# One initial rate or many? The direct logarithmic law on polycrystalline silicon

A nitride film whose growth rate falls exponentially with its own thickness $x$ obeys

$$\frac{dx}{dt}=v_0\,e^{-x/L},\qquad x(0)=0 .$$

Here $v_0$ is the rate on the bare surface, and $L$ is the added thickness that lowers the rate by a factor $e$. Both are constant in time at fixed temperature and gas supply. This guide examines one assumption: that a single $v_0$ describes the whole surface. The test case is a model polycrystalline silicon electrode in NH₃ at 850 °C, whose grains may have different initial rates.

## 1. The law for a uniform surface

**Predict:** the rate is exponential in thickness. Is it also exponential in time?

Separate the variables and integrate from the bare surface:

$$\int_0^x e^{x'/L}\,dx'=v_0t
\quad\Longrightarrow\quad
L\left(e^{x/L}-1\right)=v_0t .$$

With the dimensionless time $\tau=v_0t/L$, the thickness is

$$x=L\ln(1+\tau).$$

Differentiation gives the rate $v_0/(1+\tau)$. It falls algebraically in time, not exponentially. The growth is self-limiting in the sense that the rate tends to zero, while the thickness itself has no upper bound.

**Predict:** how much thickness is added when the time goes from $t$ to $10t$?

Subtracting the two thicknesses gives

$$x(10t)-x(t)=L\ln\frac{1+10\tau}{1+\tau}
=L\ln 10-L\ln\!\left(1+\frac{9}{1+10\tau}\right).$$

The last term is positive before subtraction, so the gain lies below $L\ln 10$, which is 2.303 $L$. It approaches that value as $\tau\to\infty$.

## 2. Where the assumption enters

**Predict:** does the integration in Section 1 fail if the grains have different initial rates?

It does not, provided that each grain grows independently. Take the following premises:

- Each grain has a constant initial rate $v$ and starts bare.
- All grains share the same $L$.
- Growth in one grain does not affect its neighbours, and the area of the grain boundaries is left out.

Each grain then obeys $x=L\ln(1+vt/L)$. The assumption of a single rate enters one step later, when this local thickness is identified with the mean thickness of the electrode.

Let angle brackets denote an average over electrode area. From here on, $v_0$ is defined as the area mean of the initial rates, $v_0=\langle v\rangle$, and $\tau=v_0t/L$ uses this mean. Write

$$v=v_0(1+\delta),\qquad \langle\delta\rangle=0,\qquad \langle\delta^2\rangle=s^2 .$$

The number $s$ is the relative standard deviation of the initial rate. The mean thickness is

$$\langle x\rangle=L\left\langle\ln\left[1+\tau(1+\delta)\right]\right\rangle .$$

The uniform law would instead put the average inside the logarithm.

## 3. The first correction

**Predict:** fast grains gain thickness and slow grains lose it. Do the two changes cancel in the mean?

Factor out the uniform result:

$$1+\tau(1+\delta)=(1+\tau)(1+q\delta),\qquad q=\frac{\tau}{1+\tau}.$$

The difference between the true mean and the uniform law is therefore

$$\Delta=\langle x\rangle-L\ln(1+\tau)=L\left\langle\ln(1+q\delta)\right\rangle .$$

Since $\ln(1+y)\le y$ for $y>-1$, it follows that $\Delta\le Lq\langle\delta\rangle=0$. The changes do not cancel: a spread of rates lowers the mean thickness at every $t>0$.

To find the size, let $|\delta|\le\delta_m<1$ in all grains. Because $0\le q<1$, the logarithm can be expanded and averaged term by term:

$$\Delta=L\left(-\frac{q^2s^2}{2}+\frac{q^3\langle\delta^3\rangle}{3}-\dots\right).$$

The linear term has vanished because $\langle\delta\rangle=0$. The first correction is thus

$$\boxed{\;\Delta_1=-\frac{L s^2}{2}\left(\frac{\tau}{1+\tau}\right)^2\;}$$

**Predict:** does this correction keep growing with time?

It starts as $-Ls^2\tau^2/2$ and levels off at $-Ls^2/2$. A fast grain builds a thicker film, which slows its further growth, so its lead over the other grains stays finite.

## 4. A model with two classes of grain

To connect $s$ with temperature, let two classes of grain cover equal areas. Give their initial rates the same prefactor and activation energies $E-\varepsilon$ and $E+\varepsilon$. With $\theta=\varepsilon/k_BT$ and $v_c$ the rate for the energy $E$, the two rates are $v_ce^{\theta}$ and $v_ce^{-\theta}$.

**Predict:** what is the relative spread $s$?

The mean is $v_0=v_c\cosh\theta$. Dividing each rate by it gives

$$\frac{e^{\pm\theta}}{\cosh\theta}=1\pm\tanh\theta,$$

so $\delta=\pm s$ with

$$s=\tanh\frac{\varepsilon}{k_BT}.$$

For these two classes the average can be taken without expansion:

$$\Delta=\frac L2\ln\left[(1+qs)(1-qs)\right]=\frac L2\ln\left(1-q^2s^2\right).$$

This expression also bounds the error of the first correction. With $y=q^2s^2$, the series $-\ln(1-y)=y+y^2/2+y^3/3+\dots$ lies between $y$ and $y+y^2+y^3+\dots=y/(1-y)$. Hence, for $t>0$,

$$|\Delta_1|<|\Delta|<\frac{|\Delta_1|}{1-q^2s^2}.$$

## 5. The size of the correction at 850 °C

The temperature is 1123 K, and $k_BT$ is 96.8 meV. The remaining parameters are assumed for the model electrode:

- decay thickness $L$ = 0.5 nm (assumed);
- mean initial rate $v_0$ = 0.05 nm/s (assumed);
- half-difference of the activation energies $\varepsilon$ = 30 meV (assumed).

They give $\theta$ = 0.310 and $s$ = 0.300. The numbers below are therefore results of this model.

**Predict:** by how much does the mean thickness shift after 600 s? Insert $s$ and $\tau$ = 60 into the boxed result before reading the table.

| Time (s) | $\tau$ | Uniform law (nm) | $\Delta_1$ (nm) | Full $\Delta$ (nm) | $\lvert\Delta_1\rvert$ / uniform thickness (%) |
|---:|---:|---:|---:|---:|---:|
| 60 | 6 | 0.973 | −0.0166 | −0.0172 | 1.70 |
| 600 | 60 | 2.06 | −0.0218 | −0.0228 | 1.06 |
| 6000 | 600 | 3.20 | −0.0225 | −0.0236 | 0.703 |

At 600 s the first correction is −0.0218 nm on a uniform-law thickness of 2.06 nm. The full two-class correction is larger in magnitude by 4.64 % of the first correction.

How well does the first correction hold when the activation energies of the two classes lie further apart? The plot shows $\Delta_1$ and the full $\Delta$ against $\varepsilon$ at 600 s and 850 °C, with $L$ = 0.5 nm and the mean initial rate $v_0$ = 0.05 nm/s held fixed. The curves nearly coincide at small $\varepsilon$ and are still close at the model's 30 meV, but further to the right the first correction increasingly underestimates the loss of mean thickness.

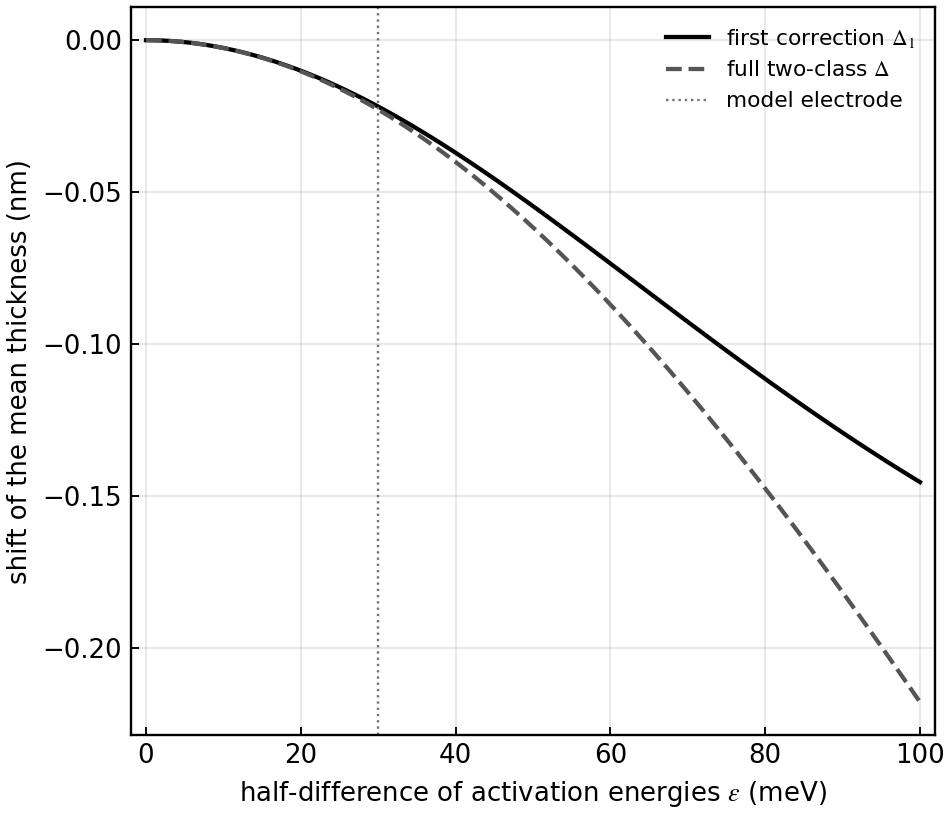

**Predict:** is the film itself as even as this small shift of the mean suggests?

Subtract the thickness on the slow grains from that on the fast grains:

$$x_+-x_-=L\ln\frac{1+qs}{1-qs}.$$

This difference is of first order in $s$, whereas the shift of the mean is of second order. At 600 s it equals 0.305 nm, which exceeds the magnitude of the mean shift. As $\tau\to\infty$ it tends to $2L\theta$, or 0.310 nm here.

## 6. What remains of the decade rule

**Predict:** does a spread of initial rates change the late gain per decade?

Each grain gains $L\ln 10$ per decade in the limit of late time, whatever its $v$. The average over the grains has the same limit, so the late rule survives the loss of the assumption.

At finite time the gain of the mean changes by $\Delta(10t)-\Delta(t)$. This is negative in the two-class model, because $q$ increases with time. Between 60 s and 600 s the contributions are:

- late-time value $L\ln 10$: 1.15 nm;
- change due to the finite starting time: −0.0688 nm;
- change due to the spread of rates: −0.00569 nm;
- resulting gain of the mean thickness: 1.08 nm.

In this interval the finite starting time reduces the gain by more than the spread of rates does.

## 7. Two checks for yourself

**Check 1.** When is the first correction largest relative to the uniform thickness?

*Solution.* The ratio is

$$\frac{|\Delta_1|}{x}=\frac{s^2}{2}\,\frac{\tau^2}{(1+\tau)^2\ln(1+\tau)} .$$

Setting the derivative of its logarithm to zero gives

$$\frac{2}{\tau(1+\tau)}=\frac{1}{(1+\tau)\ln(1+\tau)}
\quad\Longrightarrow\quad 2\ln(1+\tau)=\tau .$$

The function $2\ln(1+\tau)-\tau$ is concave, vanishes at $\tau=0$ and rises at first. It therefore has one positive root, where the derivative of the ratio changes from positive to negative. The root is $\tau$ = 2.51, which corresponds to 25.1 s in the model. The maximum ratio is 1.84 %. All times in the table are later than this, which is why the last column decreases.

**Check 2.** The late mean thickness is fitted with $L\ln(v_{\rm fit}t/L)$. Does $v_{\rm fit}$ equal the mean initial rate $v_0$?

*Solution.* At late time $\langle x\rangle-L\langle\ln(vt/L)\rangle\to0$. The fitted rate is therefore the geometric mean,

$$v_{\rm fit}=e^{\langle\ln v\rangle},$$

where the logarithm acts on the numerical value of $v$ in a fixed unit. For the two classes this is

$$v_{\rm fit}=v_0\sqrt{1-s^2}=\frac{v_0}{\cosh\theta}=v_c .$$

The model gives 0.0477 nm/s, compared with the mean initial rate of 0.05 nm/s. The slope against $\ln t$ still yields $L$; the spread of rates is absorbed in the intercept.